# Ordering of the three definitions of correlation energy

## Premises and definitions

Energies are in hartree and lengths in bohr. A system of $N$ nonrelativistic electrons moves in the local, spin-independent potential $v$ of fixed nuclei. Its Hamiltonian $\hat H=\hat T+\hat W+\hat V$ is the sum of kinetic energy, pair repulsion $w$ and external potential. The ground state $\Psi_0$ is taken to be nondegenerate, with energy $E_0$ and spin-summed density $n_0$. Energies omit the nuclear repulsion unless it is named. The Hartree potential and energy of a real function $n$ are

$$v_{\rm H}[n](\mathbf r)=\int w(\mathbf r-\mathbf r')\,n(\mathbf r')\,d\mathbf r',\qquad U[n]=\frac12\int n\,v_{\rm H}[n],$$

with $w=1/|\mathbf r-\mathbf r'|$ unless another interaction is specified.

One class $\mathcal D$ of normalised Slater determinants $\Phi$ is fixed and used in all definitions. In the *restricted* class every spatial orbital is doubly occupied. In the *unrestricted* class the two spins have independent spatial orbitals. Write $\Psi\to n$ for a normalised antisymmetric state of density $n$, and assume that every minimum below is attained. Define

$$F[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\hat W|\Psi\rangle,\qquad F_{\rm HF}[n]=\min_{\Phi\to n}\langle\Phi|\hat T+\hat W|\Phi\rangle,\qquad T_s[n]=\min_{\Phi\to n}\langle\Phi|\hat T|\Phi\rangle .$$

The minimiser of $T_s$ is the Kohn–Sham (KS) determinant $\Phi_s[n]$. The minimiser of $F_{\rm HF}$ is the generalised, or Hartree–Fock–Kohn–Sham (HFKS), determinant $\Phi_g[n]$. The Hartree–Fock determinant $\Phi_{\rm HF}$ minimises $\langle\Phi|\hat H|\Phi\rangle$ over $\mathcal D$ with no density constraint, and has energy $E_{\rm HF}$ and density $n_{\rm HF}$. Where several minimisers exist, any one is chosen.

The KS, HFKS and wave-function (WF) correlation energies are

$$E_c^{\rm KS}[n]=F[n]-\langle\Phi_s[n]|\hat T+\hat W|\Phi_s[n]\rangle,\tag{1}$$

$$E_c^{\rm HFKS}[n]=F[n]-F_{\rm HF}[n],\tag{2}$$

$$E_c^{\rm WF}=E_0-E_{\rm HF}.\tag{3}$$

## Problem 1. Minimisation in two steps

(a) Express $E_0$ and $E_{\rm HF}$ through $F$ and $F_{\rm HF}$.

(b) With $n_\Phi$ the density of $\Phi$, show that the minimum of $\langle\Phi|\hat H|\Phi\rangle+E_c^{\rm HFKS}[n_\Phi]$ over $\mathcal D$ is $E_0$ and is reached at $\Phi_g[n_0]$.

**Solution.** (a) All states of density $n$ have the same external energy $\int vn$. Minimising first at fixed density and then over densities gives

$$E_0=\min_n\Big(F[n]+\int vn\Big)=F[n_0]+\int vn_0,\tag{4}$$

$$E_{\rm HF}=\min_n\Big(F_{\rm HF}[n]+\int vn\Big)=F_{\rm HF}[n_{\rm HF}]+\int vn_{\rm HF}.\tag{5}$$

The last form of (4) holds because a state of density $n_0$ with a lower $\langle\hat T+\hat W\rangle$ than $\Psi_0$ would have an energy below $E_0$. The same argument within $\mathcal D$ gives the last form of (5).

(b) For a determinant of density $n$, the definition of $F_{\rm HF}$ and (4) give

$$\langle\Phi|\hat H|\Phi\rangle+E_c^{\rm HFKS}[n]\ \ge\ F_{\rm HF}[n]+\int vn+F[n]-F_{\rm HF}[n]\ \ge\ E_0 .$$

Both steps are equalities for $\Phi=\Phi_g[n_0]$. Adding (2) to the Hartree–Fock energy expression therefore yields the ground-state energy, with a minimising determinant that has the ground-state density.

## Problem 2. Two determinants with one density

Show that $E_c^{\rm KS}[n]\le E_c^{\rm HFKS}[n]\le0$ for every density for which both are defined. Resolve their difference into kinetic and exchange parts.

**Solution.** Determinants are among the states searched in $F[n]$, so $F[n]\le F_{\rm HF}[n]$ and $E_c^{\rm HFKS}[n]\le0$. Subtracting (1) from (2) removes $F$:

$$\Delta_1[n]\equiv E_c^{\rm HFKS}[n]-E_c^{\rm KS}[n]=\langle\Phi_s|\hat T+\hat W|\Phi_s\rangle-F_{\rm HF}[n]\ \ge\ 0.\tag{6}$$

The sign follows because $\Phi_s[n]$ is one of the determinants searched in $F_{\rm HF}[n]$. The difference vanishes precisely when $\Phi_s[n]$ also minimises $\langle\hat T+\hat W\rangle$ at that density.

Define the exchange energy of a determinant by $E_x[\Phi]=\langle\Phi|\hat W|\Phi\rangle-U[n_\Phi]$. The two determinants have the same Hartree energy, so

$$\Delta_1=\big(E_x[\Phi_s]-E_x[\Phi_g]\big)-\big(\langle\Phi_g|\hat T|\Phi_g\rangle-T_s\big).$$

The second bracket is nonnegative by the definition of $T_s$, and by (6) the first is at least as large. In passing from $\Phi_s$ to $\Phi_g$, the exchange energy falls by at least as much as the kinetic energy rises.

## Problem 3. The complete chain

(a) Order the three correlation energies at $n=n_0$, and find when the remaining inequalities become equalities.

(b) Find where $E_c^{\rm HFKS}[n_{\rm HF}]$ lies in this order.

**Solution.** (a) Add and subtract $\int vn_0$ in (1) and (2), and use (4). Each correlation energy becomes $E_0$ minus the energy of one determinant:

$$E_c^{\rm KS}[n_0]=E_0-\langle\Phi_s[n_0]|\hat H|\Phi_s[n_0]\rangle,\qquad E_c^{\rm HFKS}[n_0]=E_0-\langle\Phi_g[n_0]|\hat H|\Phi_g[n_0]\rangle,\tag{7}$$

and $E_c^{\rm WF}=E_0-\langle\Phi_{\rm HF}|\hat H|\Phi_{\rm HF}\rangle$. Since $n_0$ is one of the densities searched in (5),

$$\Delta_2\equiv E_c^{\rm WF}-E_c^{\rm HFKS}[n_0]=F_{\rm HF}[n_0]+\int vn_0-E_{\rm HF}\ \ge\ 0.\tag{8}$$

The variational principle gives $E_0\le E_{\rm HF}$. Together with (6) and (8), this proves

$$\boxed{\,E_c^{\rm KS}[n_0]\ \le\ E_c^{\rm HFKS}[n_0]=F[n_0]-F_{\rm HF}[n_0]\ \le\ E_0-E_{\rm HF}\ \le\ 0\,}\tag{9}$$

under the premises stated at the outset, with the same class $\mathcal D$ in all three terms.

By (8), $\Delta_2=0$ precisely when $n_0$ minimises the functional in (5), that is, when some Hartree–Fock minimiser has the density $n_0$. The last inequality is an equality precisely when $\Phi_{\rm HF}$ is a ground state, that is, when $\Psi_0$ belongs to $\mathcal D$.

(b) Equation (4) gives $F[n_{\rm HF}]+\int vn_{\rm HF}\ge E_0$. Subtracting (5) and using Problem 2 gives

$$E_0-E_{\rm HF}\ \le\ E_c^{\rm HFKS}[n_{\rm HF}]\ \le\ 0 .$$

The wave-function correlation energy thus lies between the values of the single functional $E_c^{\rm HFKS}$ at $n_0$ and at $n_{\rm HF}$.

## Problem 4. One doubly occupied orbital

For a two-electron singlet and the restricted class, find $\Phi_s[n]$ and $\Phi_g[n]$, and show that the first inequality in (9) is an equality.

**Solution.** The determinant has the spatial part $\varphi(\mathbf r_1)\varphi(\mathbf r_2)$ and the density $n=2|\varphi|^2$. The constraint fixes the modulus of the orbital and leaves a real phase free:

$$\varphi=\sqrt{n/2}\;e^{i\theta}.$$

The repulsion does not depend on the phase:

$$\langle\hat W\rangle=\iint|\varphi(\mathbf r)|^2\,w(\mathbf r-\mathbf r')\,|\varphi(\mathbf r')|^2\,d\mathbf r\,d\mathbf r'=\tfrac12U[n].$$

The kinetic energy of the two electrons is

$$\langle\hat T\rangle=\int|\nabla\varphi|^2=T_{\rm W}[n]+\frac12\int n\,|\nabla\theta|^2,\qquad T_{\rm W}[n]=\frac18\int\frac{|\nabla n|^2}{n},$$

where $T_{\rm W}$ is the von Weizsäcker functional. Because $\langle\hat W\rangle$ is constant over the search, minimising $\langle\hat T\rangle$ and minimising $\langle\hat T+\hat W\rangle$ are the same problem. A constant phase solves it. Hence $\Phi_s=\Phi_g$, both built from $\sqrt{n/2}$, and

$$T_s[n]=T_{\rm W}[n],\qquad F_{\rm HF}[n]=T_{\rm W}[n]+\tfrac12U[n],\qquad \Delta_1[n]=0 .$$

At the ground-state density, (7) becomes

$$E_c^{\rm KS}[n_0]=E_c^{\rm HFKS}[n_0]=E_0-T_{\rm W}[n_0]-\int vn_0-\tfrac12U[n_0].\tag{10}$$

## Problem 5. The remaining gap

Keep the premises of Problem 4. With $\hat h=-\tfrac12\nabla^2+v$, the energy of a determinant is

$$\mathcal E[\varphi]=2\langle\varphi|\hat h|\varphi\rangle+\tfrac12U[n].$$

Suppose that a normalised orbital $\varphi_*$, with $n_*=2|\varphi_*|^2$, is an eigenfunction of $\hat f=\hat h+\tfrac12v_{\rm H}[n_*]$ belonging to its lowest eigenvalue $\varepsilon$. Show that $\varphi_*$ gives the global restricted Hartree–Fock minimum, and write $\Delta_2$ as a sum of two nonnegative terms.

**Solution.** Since $U$ is quadratic,

$$U[n]=U[n_*]+\int v_{\rm H}[n_*]\,(n-n_*)+U[n-n_*].$$

Insert this in $\mathcal E[\varphi]-\mathcal E[\varphi_*]$. The linear term combines with $\hat h$ to form $\hat f$, and $\langle\varphi_*|\hat f|\varphi_*\rangle=\varepsilon$, so

$$\mathcal E[\varphi]-\mathcal E[\varphi_*]=2\langle\varphi|\hat f-\varepsilon|\varphi\rangle+\tfrac12U[n-n_*].$$

The first term is nonnegative because $\varepsilon$ is the lowest eigenvalue. The second is positive for $n\ne n_*$ because the Coulomb kernel has the positive Fourier transform $4\pi/k^2$. Therefore $\mathcal E[\varphi_*]=E_{\rm HF}$ and $n_*=n_{\rm HF}$. Choosing $\varphi=\varphi_0\equiv\sqrt{n_0/2}$ gives

$$\Delta_2=2\langle\varphi_0|\hat f-\varepsilon|\varphi_0\rangle+\tfrac12U[n_0-n_{\rm HF}].\tag{11}$$

The gap is at least half the Hartree energy of the density difference. The argument holds for any positive definite kernel $w$.

## Problem 6. H₂ at infinite separation

Let $\chi_A$ and $\chi_B$ be the functions $(\zeta^3/\pi)^{1/2}e^{-\zeta r}$ centred on two protons a distance $R$ apart. Take as a premise that, for $R\to\infty$, the ground state becomes the singlet of two separate hydrogen atoms. Thus $E_0\to-1$, and $\varphi_0$ approaches $(\chi_A+\chi_B)/\sqrt2$ with $\zeta=1$, in norm and in kinetic energy.

(a) In the restricted class, find the limit of (10) and a lower bound on $\Delta_2$.

(b) Taking $n_0>0$, show that the equality of Problem 4 is lost in the unrestricted class with one orbital of each spin.

**Solution.** (a) One function $\chi$ has kinetic energy $\zeta^2/2$ and energy $-\zeta$ in the field of its own proton. The charge distribution $\chi^2$ produces the potential $[1-(1+\zeta r)e^{-2\zeta r}]/r$, so its self-repulsion integral is

$$J=4\zeta^3\int_0^\infty r\,e^{-2\zeta r}\big[1-(1+\zeta r)e^{-2\zeta r}\big]\,dr=\tfrac58\zeta .$$

Overlap and electrostatic terms between the atoms vanish in the limit. The orbital $(\chi_A+\chi_B)/\sqrt2$ then has $n=\chi_A^2+\chi_B^2$ and $U[n]=J$, and its determinant has the energy

$$e(\zeta)=\zeta^2-2\zeta+\tfrac5{16}\zeta=\big(\zeta-\tfrac{27}{32}\big)^2-\big(\tfrac{27}{32}\big)^2 .$$

The density constraint requires $\zeta=1$, so

$$E_c^{\rm KS}[n_0]=E_c^{\rm HFKS}[n_0]\ \to\ -1-e(1)=-\tfrac5{16}.$$

The Hartree–Fock search is free to change $\zeta$, so $E_{\rm HF}\le e(27/32)$ in the limit. Consequently $E_c^{\rm WF}$ is at least −0.2881 hartree, against −0.3125 hartree for the two density-functional values. The gap $\Delta_2$ is at least $(5/32)^2$, or 0.0244 hartree.

(b) Up to phases, which add nonnegative kinetic energy, two orbitals with total density $n_0$ can be written $\varphi_\uparrow=\sqrt{n_0}\cos\gamma$ and $\varphi_\downarrow=\sqrt{n_0}\sin\gamma$, with $0\le\gamma(\mathbf r)\le\pi/2$. Then

$$\langle\hat T\rangle=T_{\rm W}[n_0]+\frac12\int n_0\,|\nabla\gamma|^2 .$$

The minimum requires a constant $\gamma$, which normalisation fixes at $\pi/4$. The KS determinant is unchanged, and $E_c^{\rm KS}[n_0]\to-5/16$ as before.

Now let $z$ run along the bond from its midpoint. Let $\gamma$ rise smoothly from $0$ to $\pi/2$ across a central slab of fixed width, with $\gamma(-z)=\pi/2-\gamma(z)$. The mirror symmetry of $n_0$ normalises both orbitals. As $R\to\infty$ the slab empties, the extra kinetic term vanishes, and the orbitals become $\chi_A$ and $\chi_B$ with $\zeta=1$.

This determinant has density $n_0$ and an energy that tends to $-1$. The energy of $\Phi_g[n_0]$ lies between that energy and $E_0$, so $E_c^{\rm HFKS}[n_0]\to0$ by (7). Hence $\Delta_1\to5/16$ in the unrestricted class.

## Problem 7. H₂ at equilibrium and stretched

Model the molecule on a line with 12 sites $x_k=(k-\tfrac{13}2)a$, $k=1,\dots,12$, and orbitals that vanish outside these sites. Take

$$(\hat T\varphi)_k=\frac{2\varphi_k-\varphi_{k-1}-\varphi_{k+1}}{2a^2},\qquad w(x)=\frac1{\sqrt{x^2+b^2}},\qquad v_k=-w\big(x_k-\tfrac R2\big)-w\big(x_k+\tfrac R2\big),$$

and the nuclear repulsion $w(R)$. The number of sites, the spacing $a$ = 0.8 bohr and the softening length $b$ = 1 bohr are assumed parameters, and the results are those of this model. Integrals become sums over sites, and $n_k$ is the occupation of site $k$.

Evaluate the three correlation energies in the restricted class, at the equilibrium length and at the stretched length $R$ = 4 bohr.

**Solution.** Problems 1–3 rest on minimisation and on $\langle\hat V\rangle$ being fixed by the density, so they carry over to the lattice. In Problem 4 the repulsion is still $U[n]/2$, and the kinetic energy becomes

$$\langle\hat T\rangle=\frac1{a^2}\Big[2-\sum_{k=1}^{11}\sqrt{n_kn_{k+1}}\,\cos(\theta_{k+1}-\theta_k)\Big].$$

A constant phase again gives the minimum. Equation (10) therefore holds with $T_{\rm W}$ replaced by

$$T_s[n]=\frac1{a^2}\Big[2-\sum_{k=1}^{11}\sqrt{n_kn_{k+1}}\Big].$$

The smallest eigenvalue of the matrix $w(x_k-x_l)$ is 0.065 hartree. The kernel is thus positive definite, and (11) holds as well.

In the basis of site pairs, the two-electron Hamiltonian has nonpositive off-diagonal elements that connect all pairs. By the Perron–Frobenius theorem its lowest eigenvector $\Psi_0(k,l)$ is nondegenerate and positive. It is therefore symmetric under exchange, which makes it a singlet, and symmetric under inversion.

Diagonalisation gives $E_0$ and $n_{0,k}=2\sum_l\Psi_0(k,l)^2$. The minimum of $E_0+w(R)$ lies at $R_e$ = 1.54 bohr. For the Hartree–Fock solution, start from $\varphi_0$ and repeatedly replace the orbital by the lowest eigenvector of $\hat f$. By Problem 5, the self-consistent orbital so obtained gives the global restricted minimum. The results, with energies in hartree, are:

| Quantity | Equilibrium | Stretched |
|---|---|---|
| $R$ (bohr) | 1.54 | 4 |
| $E_0$ | -2.00203 | -1.59146 |
| $T_s[n_0]$ | 0.17684 | 0.19073 |
| $\sum_k v_kn_{0,k}$ | -2.81536 | -2.12721 |
| $\tfrac12U[n_0]$ | 0.66533 | 0.50229 |
| $E_{\rm HF}$ | -1.97476 | -1.45835 |
| $E_c^{\rm KS}[n_0]=E_c^{\rm HFKS}[n_0]$, from (10) | -0.02884 | -0.15727 |
| $E_c^{\rm WF}$, from (3) | -0.02727 | -0.13311 |
| $\Delta_2$, from (8) | 0.001569 | 0.024159 |
| First term of (11) | 0.001312 | 0.018563 |
| Second term of (11) | 0.000257 | 0.005596 |

At each length the two terms of (11) add up to the gap found from (8). Both are positive because the two densities differ. At equilibrium, each of the two central sites holds 0.5180 electrons in the ground state and 0.5432 in the Hartree–Fock state. In the stretched molecule these occupations are 0.1198 and 0.1980, so the restricted Hartree–Fock state places too much charge at the middle of the bond.

The restricted Hartree–Fock density $n_{\rm HF}$ stays close to the ground-state density $n_0$ at $R_e$ = 1.54 bohr, but has a much shallower minimum between the protons at $R$ = 4 bohr. The figure shows the site occupations of both densities at these two lengths, joined by straight lines, for $a$ = 0.8 bohr and $b$ = 1 bohr. By (11), it is this difference between the densities that opens the gap $\Delta_2$.

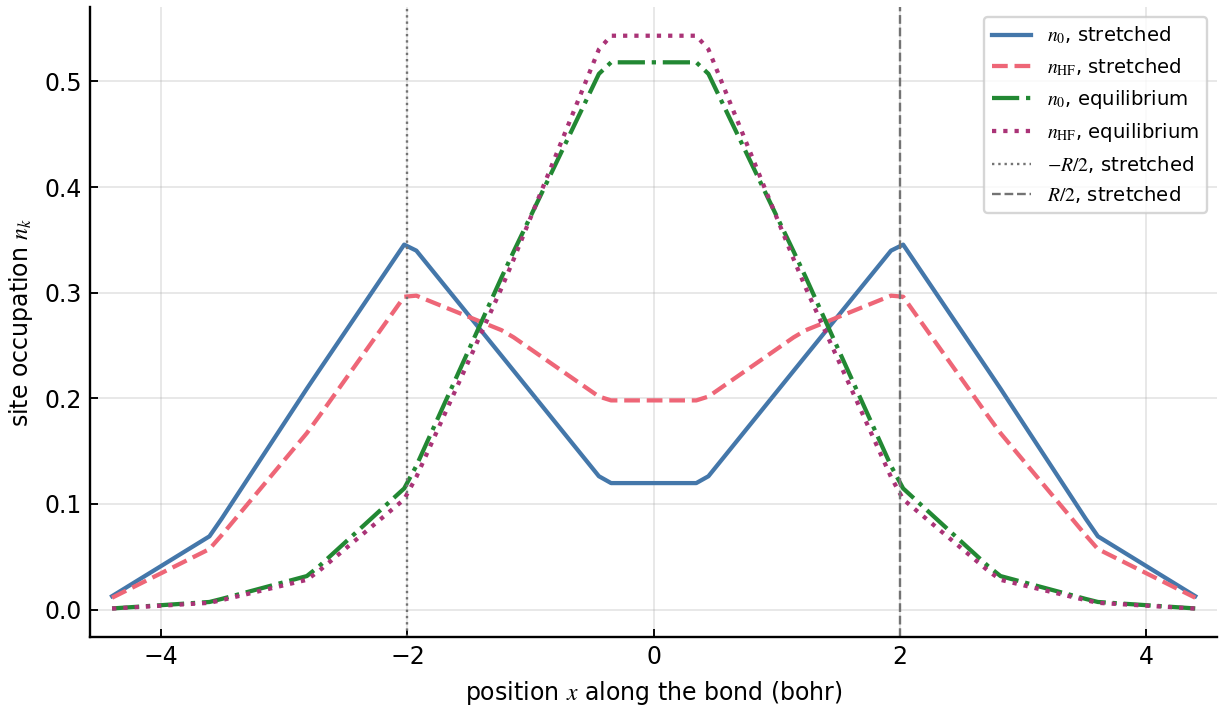

Stretching increases the magnitude of all three correlation energies. It also raises the gap $\Delta_2$ from 5.4 % to 15 % of $|E_c^{\rm KS}[n_0]|$. At both bond lengths, the chain (9) for the restricted model of H₂ takes the form

$$E_c^{\rm KS}[n_0]=E_c^{\rm HFKS}[n_0]\ <\ E_0-E_{\rm HF}\ <\ 0 .$$